## Reading surface coverages from copper growth data

**Model.** A copper β-diketonate precursor A and its free ligand L compete for identical surface sites. Both adsorb without dissociation and stay in adsorption equilibrium with ideal gases at surface pressures $P_A$ and $P_L$. Nothing else occupies sites. The slow step needs an adsorbed A beside an empty site, with sites filled at random. Any coreactant has a fixed pressure, absorbed in $k$.

**Data.** These values are made for the exercise and rounded as data are; the errors are independent standard errors. The orders are local log-log slopes, and $E_{app}$ is a local Arrhenius slope at fixed pressures. All refer to 500 K, $P_A$ = 20 Pa and $P_L$ = 10 Pa.

| Quantity | Value | Error |
|---|---:|---:|
| growth rate $G$, nm/s | 0.20 | 0.01 |
| order $n_A$ | 0.31 | 0.03 |
| order $n_L$ | −0.48 | 0.04 |
| $E_{app}$, kJ/mol | 92 | 3 |
| calculated $\Delta H_A$, kJ/mol | −60 | 5 |
| calculated $\Delta H_L$, kJ/mol | −80 | 5 |

Find $K_A$, $K_L$, $k$ and the activation energy $E$ of $k$.

### 1. From coverage to order

Equilibrium gives $\theta_i=K_iP_i\theta_v$, where $\theta_v$ is the empty fraction. The site balance gives $\theta_v=1/D$, with $D=1+\sum_jK_jP_j$. Consider the general law

$$G=k\,\frac{\prod_i(K_iP_i)^{a_i}}{D^m}.$$

**Pause: what does $\partial\ln G/\partial\ln P_i$ give?**

The numerator gives $a_i$ and the denominator gives $-mK_iP_i/D$, so

$$n_i=a_i-m\theta_i.$$

Here $G=k\theta_A\theta_v$, so $a_A=1$, $a_L=0$ and $m=2$. Hence

$$\theta_A=\frac{1-n_A}{2},\qquad \theta_L=-\frac{n_L}{2},\qquad \theta_v=\frac s2,\qquad s=1+n_A+n_L.$$

**Pause: solve for the constants.**

$$K_A=\frac{1-n_A}{P_As},\qquad K_L=\frac{-n_L}{P_Ls},\qquad k=\frac{4G}{(1-n_A)s}.$$

$P_A$ is varied at 500 K and $P_L$ = 10 Pa, with $K_A$, $K_L$ and $k$ held at the values these formulas give. The power law with the measured order $n_A$ = 0.31 touches the model's growth rate at $P_A$ = 20 Pa and departs from it on both sides. The model's rate peaks at 38 Pa, where $\theta_A=1/2$ and the local order is zero, and falls at higher pressure as A fills the empty sites that the slow step needs.

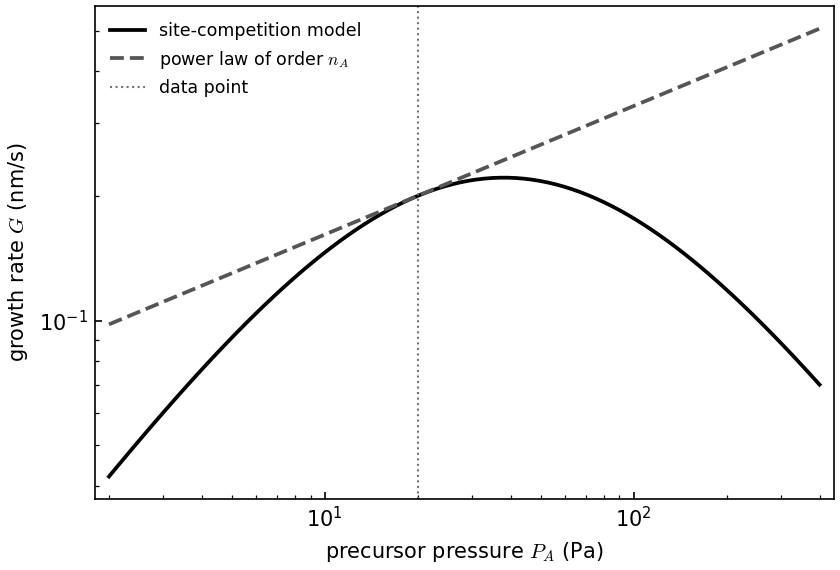

### 2. From temperature to energy

Define $E=-R\,d\ln k/d(1/T)$ and $E_{app}=-R\,(\partial\ln G/\partial(1/T))_P$, with $R$ the gas constant. The van 't Hoff relation is $\Delta H_i=-R\,d\ln K_i/d(1/T)$.

**Pause: which factor multiplies each $\Delta H_i$?**

$K_i$ and $P_i$ enter only as a product, so $\partial\ln G/\partial\ln K_i=n_i$. Therefore

$$E_{app}=E+\sum_i n_i\Delta H_i,$$

$$E=E_{app}-n_A\Delta H_A-n_L\Delta H_L.$$

The ligand term $n_L\Delta H_L$ contributes 38.4 kJ/mol to $E_{app}$: heating removes ligand and frees sites.

### 3. Carry the errors through

**Pause: differentiate the logarithms before reading on.**

$$d\ln K_A=-\left(\frac1{1-n_A}+\frac1s\right)dn_A-\frac{dn_L}{s}$$

$$d\ln K_L=-\frac{dn_A}{s}+\left(\frac1{n_L}-\frac1s\right)dn_L$$

$$d\ln k=\frac{dG}{G}+\left(\frac1{1-n_A}-\frac1s\right)dn_A-\frac{dn_L}{s}$$

To first order, replace each differential by its standard error and add the separate terms in quadrature. For the energy,

$$\sigma_E^2=\sigma_{E_{app}}^2+\sum_i\left(n_i^2\sigma_{\Delta H_i}^2+\Delta H_i^2\sigma_{n_i}^2\right).$$

### Answer

| Parameter | Value | Error |
|---|---:|---:|
| $K_A$, 1/Pa | 0.042 | 0.004 |
| $K_L$, 1/Pa | 0.058 | 0.008 |
| $k$, nm/s | 1.40 | 0.10 |
| $E$, kJ/mol | 72.2 | 5.5 |

The largest single contribution to $\sigma_E$ is $|\Delta H_L|\sigma_{n_L}$ = 3.2 kJ/mol, from the ligand order.